## Balancing a well against its barrier

**Lecturer:** A model of InGaAs wells (layer 1) and GaAsP barriers (layer 2) grows on (001) GaAs. All lattice and elastic constants are assumed round values, so the results belong to the model. The substrate has $a_0$ = 0.565 nm, and the cubic layers have:

| Layer | $a_i$ (nm) | $C_{11}$ (GPa) | $C_{12}$ (GPa) |
|---|---|---|---|
| 1 | 0.573 | 110 | 50 |
| 2 | 0.561 | 125 | 55 |

For wells of thickness $t_1$ = 8 nm, find the barrier thickness $t_2$ that gives zero average in-plane stress. Take flat, coherent, linearly elastic layers, a rigid substrate, a free top surface and no interface stress. Thicknesses refer to unstrained layers; tension is positive.

**Student:** Coherence imposes the in-plane strains $\varepsilon_i=(a_0-a_i)/a_i$, so $\varepsilon_1$ = −1.40 % and $\varepsilon_2$ = 0.713 %. I set $t_1\varepsilon_1+t_2\varepsilon_2=0$ and get 15.7 nm.

**Lecturer:** That cancels strains, but we must cancel forces. With $z$ along the growth direction and $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon$, Hooke's law gives

$$\sigma_{zz}=2C_{12}\varepsilon+C_{11}\varepsilon_{zz},\qquad \sigma_{xx}=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_{zz}.$$

Now set $\sigma_{zz}=0$.

**Student:** Even in a buried layer?

**Lecturer:** Equilibrium of a laterally uniform stack requires $d\sigma_{zz}/dz=0$, and $\sigma_{zz}$ vanishes at the surface. Hence $\varepsilon_{zz}=-2C_{12}\varepsilon/C_{11}$ and

$$\sigma_{xx}=M\varepsilon,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

The biaxial moduli are $M_1$ = 114.5 GPa and $M_2$ = 131.6 GPa, giving stresses $\sigma_1$ = −1.599 GPa and $\sigma_2$ = 0.9383 GPa. One period carries a force per unit width

$$F=M_1t_1\varepsilon_1+M_2t_2\varepsilon_2,$$

and its average stress is $F/(t_1+t_2)$. Setting $F=0$ yields

$$a_0=\frac{M_1t_1+M_2t_2}{M_1t_1/a_1+M_2t_2/a_2}.\tag{1}$$

The well contributes $\sigma_1t_1$ = −12.79 N/m, since 1 GPa nm = 1 N/m. The barrier must cancel it:

$t_2=-\sigma_1t_1/\sigma_2$ = (12.79 N/m)/(0.9383 GPa) = **13.6 nm**.

**Student:** What would my thickness leave behind?

**Lecturer:** A force $F=(M_1-M_2)t_1\varepsilon_1$ = 1.90 N/m per period, an average tension of 80 MPa. Your rule balances the period when the moduli are equal.

**Student:** I still object. A balanced period should have its least elastic energy at $a_0$. The energy density is $\tfrac12(\sigma_{xx}\varepsilon_{xx}+\sigma_{yy}\varepsilon_{yy})=M\varepsilon^2$, so to second order in strain the energy per area is

$$U=M_1t_1\varepsilon_1^2+M_2t_2\varepsilon_2^2.$$

Then $dU/da_0=2\sum_i M_it_i(a_0-a_i)/a_i^2=0$ gives

$$a_0=\frac{M_1t_1/a_1+M_2t_2/a_2}{M_1t_1/a_1^2+M_2t_2/a_2^2}.\tag{2}$$

That differs from (1).

**Lecturer:** Use $a_0/a_i=1+\varepsilon_i$ in your derivative:

$$\frac{a_0}{2}\frac{dU}{da_0}=\sum_i M_it_i\,\varepsilon_i(1+\varepsilon_i)=F+U.$$

The extra term $U$ is quadratic in strain, an order that Hooke's law has already dropped from the force. Equations (1) and (2) are therefore the same strain-balance condition to first order in the misfit. With our thicknesses, (2) returns 0.56494 nm against the substrate's 0.565 nm.

**Student:** And if I solve (2) for the barrier?

**Lecturer:** It reads $M_1t_1\varepsilon_1/a_1+M_2t_2\varepsilon_2/a_2=0$, which multiplies our $t_2$ by $a_2/a_1$ and gives 13.3 nm. That is 2.1 % thinner, a relative change equal to the mismatch $(a_1-a_2)/a_1$. Ignoring the moduli multiplied $t_2$ by $M_2/M_1$, a larger change of 15 %.

The average in-plane stress $F/(t_1+t_2)$, plotted against the barrier thickness for $t_1$ = 8 nm, passes from compression to tension at 13.6 nm. The energy rule, which replaces $F$ by $F+U$, runs close beside it and crosses zero at 13.3 nm. Your first rule, drawn by giving both layers the modulus $M_1$, lies well below and reaches zero only at 15.7 nm.

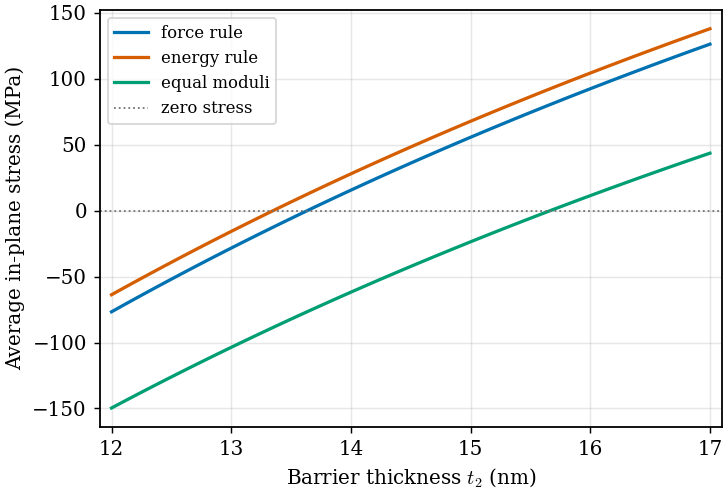

